## Gravity above a rotating disc

### The similarity result

An infinite horizontal disc at uniform temperature $T_d$ faces upward and spins at angular velocity $\omega$. Gas enters uniformly through a parallel plane at height $L$. The flow is steady, laminar and of low Mach number, so density follows from the ideal-gas law at a constant pressure $p_0$. Reactants are dilute, so density depends on temperature alone. With $z$ upward, take

$$u_r=rF(z),\quad u_\theta=rG(z),\quad u_z=H(z),\quad T=T(z),\quad p=p_0+\pi(z)+\tfrac12\Lambda r^2 .$$

A prime denotes $d/dz$. Continuity and the horizontal momentum balances give

$$2\rho F+(\rho H)'=0,$$
$$\rho(F^2-G^2+HF')=-\Lambda+(\mu F')',\qquad \rho(2FG+HG')=(\mu G')'.$$

With viscous dissipation left out, the energy balance is $\rho c_pHT'=(kT')'$. A reactant of mass fraction $Y$ and gas-phase source $S(T,Y)$ obeys $\rho HY'=(\rho DY')'+S$. Gravity enters the vertical balance alone:

$$\rho HH'=-\pi'-\rho g+2\mu F'+\tfrac43\,[\mu(H'-F)]' .$$

The boundary conditions prescribe velocity, temperature, inlet composition and surface kinetics, none of which contains $g$. Hence a solution for one value of $g$ becomes a solution for any other when $\pi$ is changed by $-\Delta g\int_0^z\rho\,dz'$. Velocity, temperature and growth rate stay the same.

### A wrong attempt: no recirculation in a finite reactor

**This attempt is wrong.** It carries the result over to a reactor for SiC epitaxy in H₂ at 25 kPa and 600 rpm. The disc and its vertical flank are at $T_h=$ 1900 K, the side wall at $T_c=$ 400 K. Between flank and wall lies a gap of assumed width $b=$ 10 cm. Gas enters above and leaves below, with an assumed downward mass flow $J=$ 8 × 10⁻⁵ kg/(m s) per unit length of rim.

The gap is modelled as plane and tall, with developed laminar flow in its middle part. There the vertical velocity $w$ and the temperature depend on the distance $x$ from the flank alone. The flank slides horizontally, which adds no term to the vertical balance.

1. Gravity is absorbed in the pressure: $p=\tilde p-g\int_0^z\rho\,dz'$.
2. The vertical balance in the gap is then $\dfrac{d}{dx}\!\left(\mu\dfrac{dw}{dx}\right)=\dfrac{d\tilde p}{dz}=\Pi$, with constant $\Pi$.
3. Since $w=0$ at both walls and the net flow is downward, $\Pi>0$. Thus $\mu\,dw/dx$ increases across the gap, so $w$ first falls and then rises, and $w<0$ between the walls.

**Wrong answer:** the upward mass flow is zero at every throughput, so the reactor cannot recirculate.

### The symptom

At $J=0$ the attempt predicts gas at rest in the vertical plane. The vertical balance then requires $\partial p/\partial z=-\rho_hg$ beside the flank and $-\rho_cg$ beside the wall. The horizontal balance requires $\partial p/\partial x=0$, so these two gradients would have to be equal. They differ by $(\rho_c-\rho_h)g=$ 0.117 Pa/m. Rest is impossible.

### The faulty line

Line 1 fails. A force $\rho\mathbf g$ can be balanced by a pressure gradient if its curl vanishes, and for uniform $\mathbf g$

$$\nabla\times(\rho\mathbf g)=\nabla\rho\times\mathbf g .$$

This is zero for $\rho(z)$ above the infinite disc, but not for $\rho(x)$ in the gap. For the same reason, the similarity solution does not settle the fate of disturbances that carry horizontal density gradients, even above an infinite disc.

### The mended derivation

Let $P=\partial p/\partial z$, which is constant in developed flow. The balances are

$$\frac{d}{dx}\!\left(\mu\frac{dw}{dx}\right)=P+\rho g,\qquad \frac{d}{dx}\!\left(k\frac{dT}{dx}\right)=0 .$$

Assume $\mu\propto T$ and $k\propto T$. Then $K=\rho\mu$ and $\rho k$ are constant across the gap. Introduce the mass coordinate

$$s=\frac1m\int_0^x\rho\,dx',\qquad m=\int_0^b\rho\,dx .$$

Since $d/dx=(\rho/m)\,d/ds$, the temperature is linear in $s$. With $T_m=(T_h+T_c)/2$, $\varepsilon=(T_h-T_c)/(T_h+T_c)$ and $\rho_m=\rho(T_m)$,

$$\frac1\rho=\frac{1+\varepsilon(1-2s)}{\rho_m},\qquad b=m\int_0^1\frac{ds}{\rho}=\frac{m}{\rho_m}.$$

Hence $m=\rho_mb$. Define the acceleration $a=g+P/\rho_m$. The momentum balance becomes

$$\frac{K}{m^2}\frac{d^2w}{ds^2}=\frac P\rho+g=a-\varepsilon(g-a)(1-2s).$$

With $w=0$ at $s=0$ and $s=1$, two integrations give

$$w=\frac{m^2}{K}\,s(1-s)\left[-\frac a2+\frac{\varepsilon(g-a)}6(1-2s)\right].$$

The throughput fixes $a$:

$$J=-m\int_0^1w\,ds=\frac{m^3a}{12K}.$$

For $a<g$ the bracket is largest at the hot flank. Gas therefore rises there if $\varepsilon(g-a)>3a$, that is, if

$$J<J_c=\frac{m^3\varepsilon g}{12K(3+\varepsilon)} .$$

For $a\ge g$ the bracket is negative throughout, because $\varepsilon<1$, and no gas rises.

When $0<J<J_c$, set $\sigma=3a/[\varepsilon(g-a)]$, which lies between 0 and 1. The upward stream occupies $0<s<(1-\sigma)/2$, and its mass flow is

$$\frac{J_\uparrow}{J}=\frac6\sigma\int_0^{(1-\sigma)/2}s(1-s)(1-2s-\sigma)\,ds=\frac{(1-\sigma)^3(3+\sigma)}{16\,\sigma}.$$

Gas enters above and leaves below, so the rising gas has already descended past the same level. This is recirculation.

### The size of the error

Treat H₂ as an ideal gas of molecular mass 2.016 amu with an assumed viscosity of 2 × 10⁻⁵ Pa s at $T_m=$ 1150 K, and take $g=$ 9.81 m/s². The model gives:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Throughput below which gas rises, kg/(m s) | none | 2.03 × 10⁻⁴ |
| Upward flow as a share of $J$, % | 0 | 16.6 |
| Peak upward speed, cm/s | 0 | 11.7 |

The chosen throughput is 0.394 of $J_c$. The error is therefore the whole upward stream. The downward stream is also misjudged: it carries $J+J_\uparrow$, or 1.17 times the value in the wrong attempt.

The mended velocity profile across the gap is compared with that of the wrong attempt, both for $\mu\propto T$ and the same net downward flow $J=$ 8 × 10⁻⁵ kg/(m s), with $p_0=$ 25 kPa, $T_h=$ 1900 K, $T_c=$ 400 K and $b=$ 10 cm. In the wrong attempt gas descends everywhere between the walls, whereas in the mended result it rises from the hot flank out to $x=$ 4.69 cm and descends faster near the cold wall.

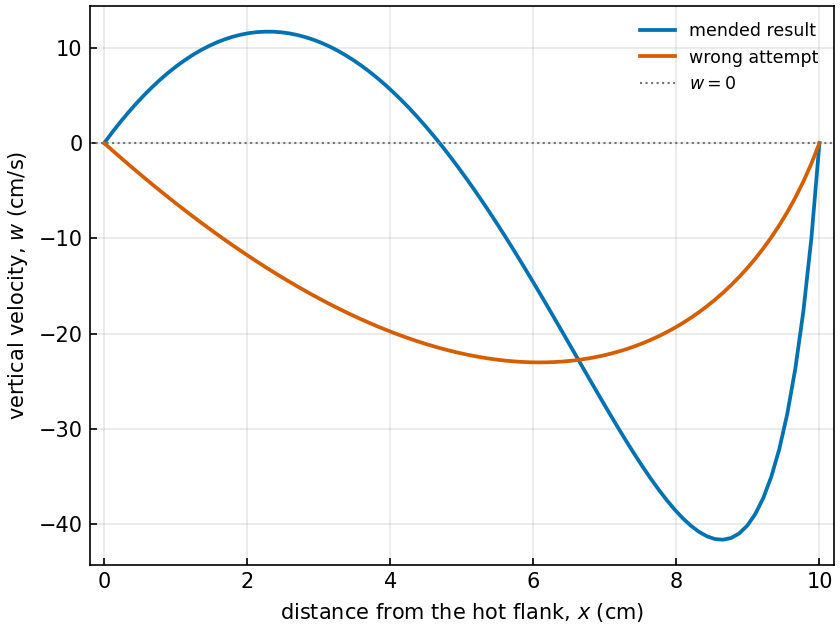

The strength of buoyancy relative to rotation is gauged by a ratio of scales. For a disc of radius $R$, with $\Delta T=T_h-T_c$, $\mathrm{Gr}=g\beta\Delta T R^3/\nu^2$ and $\mathrm{Re}=\omega R^2/\nu$,

$$\frac{\mathrm{Gr}}{\mathrm{Re}^{3/2}}=\frac{g\beta\Delta T}{\nu^{1/2}\omega^{3/2}} .$$

The denominator is the axial acceleration scale of the disc layer: speed $(\nu\omega)^{1/2}$ squared, divided by thickness $(\nu/\omega)^{1/2}$. With $\beta=1/T_m$ and $\nu$ taken at $T_m$, the ratio is 0.417 here. It contains neither $b$ nor $J$, so it cannot replace the condition $J<J_c$ in the gap. Above the infinite disc, gravity leaves the similarity flow unchanged whatever the value of this ratio; in the finite reactor, the horizontal density difference lets buoyancy drive the return stream.